# Logarithmic threshold recovery from slow interface emission

Dear colleague,

While your Al₂O₃/AlGaN/GaN gate is held at negative bias, electrons leave filled states at the Al₂O₃/AlGaN interface, and the threshold voltage moves in the negative direction by equal steps in equal ratios of time. For a uniform density $D_{it}$ of initially filled states that emit without recapture, the change between two times $t_1<t_2$ inside the emission window is

$$\Delta V_{th}\equiv V_{th}(t_2)-V_{th}(t_1)=-\frac{q\,kT\,D_{it}}{C_d}\,\ln\frac{t_2}{t_1}. \tag{1}$$

Here $q>0$ is the elementary charge and $k$ is Boltzmann's constant. $D_{it}$ counts states per area and per energy, so $kT\,D_{it}$ is a number per area. $C_d=\varepsilon_d/t_d$ is the capacitance per area of the oxide, with permittivity $\varepsilon_d$ and thickness $t_d$. Setting $t_2=10\,t_1$ gives the slope per decade,

$$S=-\ln 10\;\frac{q\,kT\,D_{it}}{C_d}. \tag{2}$$

A constant capture cross-section does not appear in either formula. I derive (1) twice below. The first route follows the emission current through time, and the second follows the filling profile through energy. The electrostatics is also done in two ways.

## The model both routes start from

Let $E>0$ be the depth of an interface state below the AlGaN conduction-band edge at the interface. States fill the band $E_a\le E\le E_b$ with density $D_{it}$, and each of them holds an electron at $t=0$, when the hold begins.

The emission rate follows from detailed balance. In equilibrium with Fermi level $E_F$ and conduction-band edge $E_c$, a nondegenerate electron density $n_c=N_c\,e^{-(E_c-E_F)/kT}$ is captured by an empty state at the rate $\sigma v n_c$. Here $\sigma$ is the capture cross-section, $v$ the mean thermal speed and $N_c$ the effective density of states. With a degeneracy factor of one, the ratio of filled to empty states at depth $E$ is $e^{(E_F-E_c+E)/kT}$. Equating emission and capture gives the emission rate

$$\frac{1}{\tau(E)}=\frac{1}{\tau_0}\,e^{-E/kT},\qquad \tau_0=\frac{1}{\sigma v N_c}. \tag{3}$$

I take this rate to hold under bias as well, with no dependence on field. The negative gate bias enters through the premise that there are no free electrons at the interface during the hold, so that the capture term vanishes. The filled fraction $f$ then obeys $\partial f/\partial t=-f/\tau(E)$, and

$$f(E,t)=e^{-t/\tau(E)}. \tag{4}$$

The number of trapped electrons per area is $n(t)=D_{it}\int_{E_a}^{E_b}f\,dE$. Write $\tau_a=\tau(E_a)$ for the fastest states and $\tau_b=\tau(E_b)$ for the slowest. The emission window is the range $\tau_a\ll t\ll\tau_b$, and (1) is the limit $\tau_a/t_1\to0$, $t_2/\tau_b\to0$.

The threshold $V_{th}(t)$ is the gate voltage at which the two-dimensional electron gas has a fixed small reference density. I assume that the reading is brief enough to leave $n$ unchanged. I also assume that the charge and potential everywhere below the interface are the same at each threshold crossing. Emitted electrons have therefore left the region under the gate, and polarisation charges, buffer charges and the gate work function do not change.

## First route: the emission current and Gauss's law

**Emission current.** Differentiating $n(t)$ with (4) gives the number of electrons emitted per area and time:

$$-\frac{dn}{dt}=D_{it}\int_{E_a}^{E_b}\frac{1}{\tau(E)}\,e^{-t/\tau(E)}\,dE .$$

Change the variable from depth to rate, $r=1/\tau(E)$. Equation (3) gives $dr=-r\,dE/kT$, hence $r\,dE=-kT\,dr$. The factor $r$ in the integrand is absorbed, and so is $\tau_0$:

$$-\frac{dn}{dt}=D_{it}\,kT\int_{1/\tau_b}^{1/\tau_a}e^{-rt}\,dr=\frac{D_{it}\,kT}{t}\,B(t),\qquad B(t)=e^{-t/\tau_b}-e^{-t/\tau_a}. \tag{5}$$

This holds at every $t>0$. Inside the window $B$ tends to one, and the current falls as $1/t$. The states that emit at time $t$ have rates of order $1/t$, and a uniform density in energy supplies $D_{it}\,kT\,dr/r$ states in each rate interval $dr$.

**Integration over time.** Integrating (5) from $t_1$ to $t_2$ gives

$$n(t_1)-n(t_2)=D_{it}\,kT\left[\ln\frac{t_2}{t_1}-\delta\right],\qquad \delta=\int_{t_1}^{t_2}\frac{1-B(t)}{t}\,dt. \tag{6}$$

The correction $\delta$ can be bounded. From $1-e^{-y}\le y$ for $y\ge0$ we have $0\le 1-B(t)\le t/\tau_b+e^{-t/\tau_a}$. In the second term I replace $1/t$ by its largest value $1/t_1$ and extend the integral to infinity. The result is

$$0\le\delta\le\frac{t_2-t_1}{\tau_b}+\frac{\tau_a}{t_1}\,e^{-t_1/\tau_a}. \tag{7}$$

Both terms vanish in the window limit, which leaves $n(t_1)-n(t_2)=D_{it}\,kT\ln(t_2/t_1)$.

**From charge to threshold.** Let $x$ run from the gate metal at $x=0$ to the interface at $x=t_d$ and on into the AlGaN. Call the total sheet charge at the interface $Q_s$, with the polarisation charge included. Let $\mathcal D_b$ be the value of permittivity times field just below the interface, counted positive along $+x$. Gauss's law across the interface gives $\varepsilon_d\mathcal E_d=\mathcal D_b-Q_s$ for the field $\mathcal E_d$ in the oxide, which carries no other charge that changes. The potential drop from gate to interface is $\mathcal E_d\,t_d$, so

$$V_{th}=\text{const}+\frac{t_d}{\varepsilon_d}\left(\mathcal D_b-Q_s\right)=\text{const}'-\frac{Q_s}{C_d}.$$

At threshold $\mathcal D_b$ is fixed by the premise on the region below the interface. Each emitted electron raises $Q_s$ by $q$, whether the state is donor-like (neutral to positive) or acceptor-like (negative to neutral). Therefore

$$\Delta V_{th}=-\frac{q}{C_d}\left[n(t_1)-n(t_2)\right]=-\frac{q\,kT\,D_{it}}{C_d}\ln\frac{t_2}{t_1},$$

which is (1). The sign comes from the loss of negative charge: a less negative interface needs a more negative gate to deplete the channel.

## Second route: a profile that slides in energy, and a moment of Poisson's equation

**A profile of fixed shape.** This route calculates no current. Define the emission front

$$E_t=kT\ln\frac{t}{\tau_0}, \tag{8}$$

the depth at which $\tau(E)=t$. Equation (3) gives $t/\tau(E)=e^{-(E-E_t)/kT}$, so the filling depends on $E$ and $t$ through the one combination $E-E_t$:

$$f(E,t)=F(E-E_t),\qquad F(\eta)=\exp\!\left(-e^{-\eta/kT}\right). \tag{9}$$

$F$ rises monotonically from 0 on the shallow side, $\eta\to-\infty$, to 1 on the deep side, $\eta\to+\infty$. As time passes, the profile keeps its shape and moves to greater depth. Between $t_1$ and $t_2$ it moves by

$$\Delta=E_{t_2}-E_{t_1}=kT\ln\frac{t_2}{t_1}. \tag{10}$$

The cross-section sits in $\tau_0$. It fixes where the front is, and it cancels from the distance the front travels.

**The area between two copies of a step.** The electrons lost per area are $D_{it}$ times the area between the two profiles. For an unbounded band this area is

$$A=\int_{-\infty}^{\infty}\left[F(\eta)-F(\eta-\Delta)\right]d\eta .$$

Write the bracket as $\int_0^{\Delta}F'(\eta-s)\,ds$. Since $F'\ge0$, Tonelli's theorem allows the integrals to be exchanged:

$$A=\int_0^{\Delta}ds\int_{-\infty}^{\infty}F'(\eta-s)\,d\eta=\int_0^{\Delta}\left[F(\infty)-F(-\infty)\right]ds=\Delta. \tag{11}$$

The area equals the displacement, whatever the detailed shape of the step.

**Finite band edges.** If the depth integral runs from $E_a$ to $E_b$, the same exchange gives

$$n(t_1)-n(t_2)=D_{it}\int_0^{\Delta}\left[F(E_b-E_{t_1}-s)-F(E_a-E_{t_1}-s)\right]ds. \tag{12}$$

The first term in the bracket is at least $F(E_b-E_{t_2})=e^{-t_2/\tau_b}$, which tends to one in the window limit. The second is at most $F(E_a-E_{t_1})=e^{-t_1/\tau_a}$, which tends to zero. The loss is then $D_{it}\,\Delta=D_{it}\,kT\ln(t_2/t_1)$.

**From charge to threshold.** Compare the potentials $\phi_1(x)$ and $\phi_2(x)$ at the threshold crossings at $t_1$ and $t_2$, and let $\delta\phi=\phi_2-\phi_1$. The charge difference $\delta\rho$ lies at $0<x\le t_d$, and Poisson's equation reads $(\varepsilon\,\delta\phi')'=-\delta\rho$. By the threshold premise, $\delta\phi=0$ for $x>t_d$. Multiply by $x$ and integrate from the gate to a point $x_c$ just beyond the interface. Integration by parts turns the left side into

$$\left[x\,\varepsilon\,\delta\phi'\right]_0^{x_c}-\int_0^{x_c}\varepsilon\,\delta\phi'\,dx=0-\varepsilon_d\left[\delta\phi(t_d)-\delta\phi(0)\right]=\varepsilon_d\,\delta\phi(0).$$

The boundary term vanishes at $x=0$ through the factor $x$ and at $x_c$ through $\delta\phi'=0$. Since the work function is unchanged, $\delta\phi(0)=\Delta V_{th}$, and

$$\Delta V_{th}=-\frac{1}{\varepsilon_d}\int_0^{x_c}x\,\delta\rho(x)\,dx. \tag{13}$$

For emission from the interface, $\delta\rho$ is a sheet $q\,D_{it}\,\Delta$ at $x=t_d$. The moment is $t_d\,q\,D_{it}\,\Delta$, and (13) becomes

$$\Delta V_{th}=-\frac{t_d}{\varepsilon_d}\,q\,D_{it}\,\Delta=-\frac{q\,kT\,D_{it}}{C_d}\ln\frac{t_2}{t_1},$$

which is (1) again.

## What each route assumes

Both routes share these premises:

- The states are uniform in energy across the window and full at the start of the hold.
- There is no recapture, and no exchange of electrons with the gate.
- $T$, $\sigma$, $v$ and $N_c$ are constant, so that $\ln\tau$ is linear in $E$ with slope $1/kT$.
- The reading does not disturb the filling, and the region below the interface is the same at each threshold crossing.
- Both times lie inside the window.

**The first route** uses, in addition, the exponential decay (4) of each level, because (5) is the integral of that exponential over rates. In return it gives the current at any time, and the bound (7) on what the band edges take away. Its use of Gauss's law places all the changing charge in the interface plane.

**The second route** does not need the exponential. It needs a filling that depends on $t/\tau(E)$ alone and falls monotonically from 1 to 0 as this ratio grows. A decay law $1/(1+t/\tau)$, for example, gives the same area $\Delta$. Its electrostatic step (13) also covers charge spread through the oxide, where a charge at distance $x$ from the gate counts with weight $x/t_d$.

Two changes of premise show what the shared list does.

*Partial initial filling.* If each state starts with the same filled fraction $f_0$, then $f$ is multiplied by $f_0$, and so is the slope. The slope then gives the product $f_0D_{it}$.

*A cross-section that varies with depth.* Let $\sigma=\sigma_0\,e^{E/w}$ with $w>kT$. The exponent in (3) becomes $-E\,(1/kT-1/w)$. In both routes $kT$ is then replaced by

$$\frac{kT}{1-kT/w}, \tag{14}$$

and the slope grows. The word "constant" in the statement about the cross-section is therefore a condition. For an assumed $w$ of 0.25 eV at 300 K the slope is multiplied by 1.12.

## Numbers for a model gate

Take a hold at 300 K with threshold readings at 1 s and 1000 s, and an oxide 20 nm thick. The remaining parameters are assumed, so the results belong to this model:

- relative permittivity of the oxide 9;
- $D_{it}$ = 2 × 10¹² cm⁻² eV⁻¹, between depths of 0.3 eV and 1.2 eV;
- $\sigma$ = 10⁻¹⁶ cm², $v$ = 2 × 10⁷ cm/s, $N_c$ = 2 × 10¹⁸ cm⁻³.

The oxide capacitance is $C_d$ = 0.398 µF/cm², and $\tau_0$ = 2.50 × 10⁻¹⁰ s. The fastest states have $\tau_a$ = 2.74 × 10⁻⁵ s and the slowest $\tau_b$ = 3.61 × 10¹⁰ s, so both readings lie inside the window. The bound (7) on $\delta$ is 2.77 × 10⁻⁸, to be compared with $\ln(t_2/t_1)$ = 6.91.

The front moves by $\Delta$ = 0.179 eV between the readings and releases 3.57 × 10¹¹ electrons per cm². Equation (2) gives a slope of −47.9 mV per decade, and (1) gives a total shift of −144 mV.

To show the role of the cross-section, I divide and multiply the assumed $\sigma$ by 100. The shifts in the table come from numerical integration of (4) over the finite band, without the logarithm of (1).

| $\sigma$ (cm²) | $\tau_0$ (s) | front at $t_1$ (eV) | front at $t_2$ (eV) | $\Delta V_{th}$ (mV) |
|---|---|---|---|---|
| 1.00 × 10⁻¹⁸ | 2.50 × 10⁻⁸ | 0.453 | 0.631 | −144 |
| 10⁻¹⁶ | 2.50 × 10⁻¹⁰ | 0.572 | 0.750 | −144 |
| 1.00 × 10⁻¹⁴ | 2.50 × 10⁻¹² | 0.691 | 0.869 | −144 |

The front sits at a different depth in each row, while the shift stays the same to the figures shown.

The threshold shift since the start of the hold, $V_{th}(t)-V_{th}(0)$, is plotted against time for the three cross-sections of the table, from (4) integrated over the finite band at 300 K and $D_{it}$ = 2 × 10¹² cm⁻² eV⁻¹, with the other parameters of the model gate unchanged. Each curve bends near its own $\tau_a$ into a straight line on the logarithmic time axis, earlier for a larger $\sigma$. The straight parts are parallel, so the three curves fall by the same amount between the marked readings $t_1$ and $t_2$.

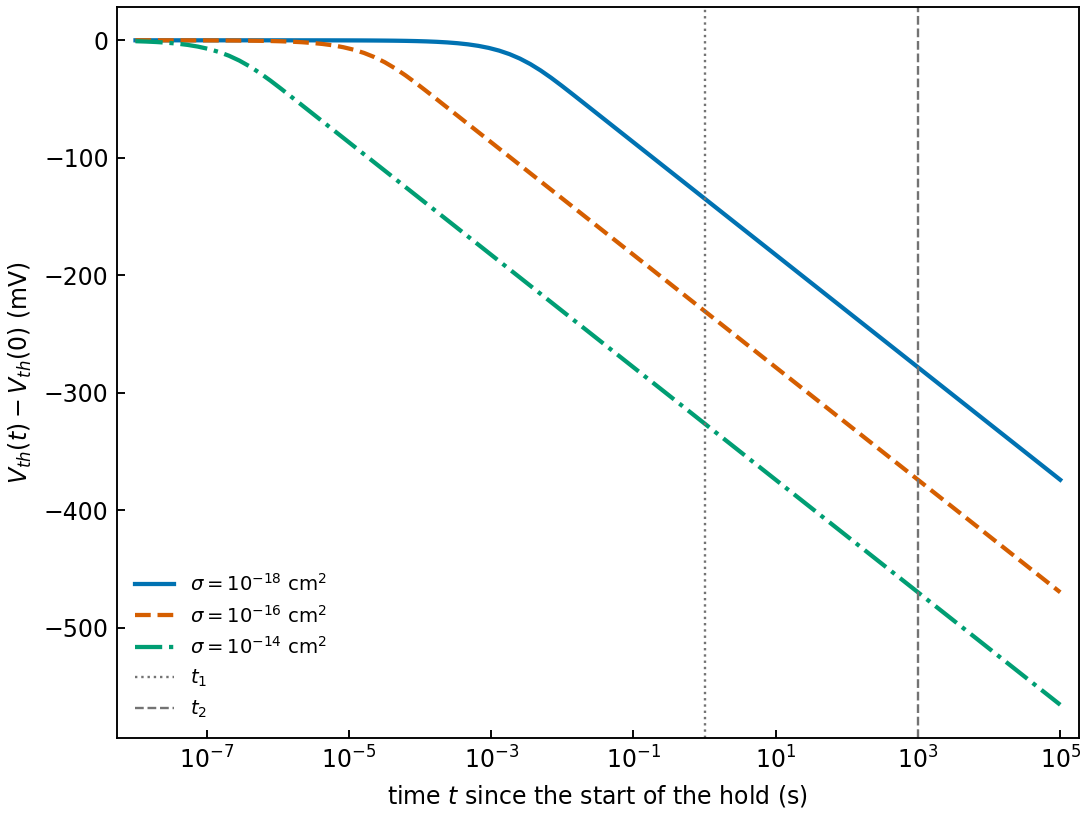

## Reading your slope

Solved for the density, (2) becomes

$$D_{it}=\frac{C_d\,|S|}{\ln 10\;q\,kT}.$$

A made-up reading of 30 mV per decade on the same model oxide corresponds to $D_{it}$ = 1.25 × 10¹² cm⁻² eV⁻¹. No cross-section is needed for this step.

A cross-section is needed to say which depth the density belongs to. Suppose $D_{it}(E)$ is linear in $E$ across the window. Differentiating $n(t)$ with (9) gives

$$-\frac{dn}{d\ln t}=kT\int D_{it}(E)\,F'(E-E_t)\,dE .$$

$F'$ is a normalised weight, so a linear density is replaced by its value at the mean of the weight. With $y=e^{-\eta/kT}$ that mean is

$$\int_{-\infty}^{\infty}\eta\,F'(\eta)\,d\eta=-kT\int_0^\infty \ln y\;e^{-y}\,dy=\gamma\,kT,$$

where $\gamma$ is Euler's constant. The local slope at time $t$ therefore reads $D_{it}$ at the depth

$$E=kT\left[\ln(\sigma v N_c\,t)+\gamma\right]. \tag{15}$$

For the middle row of the table this depth runs from 0.586 eV at 1 s to 0.765 eV at 1000 s. An error in $\sigma$ by a factor of 100 displaces this energy scale by 0.119 eV and leaves the density obtained from the slope unchanged.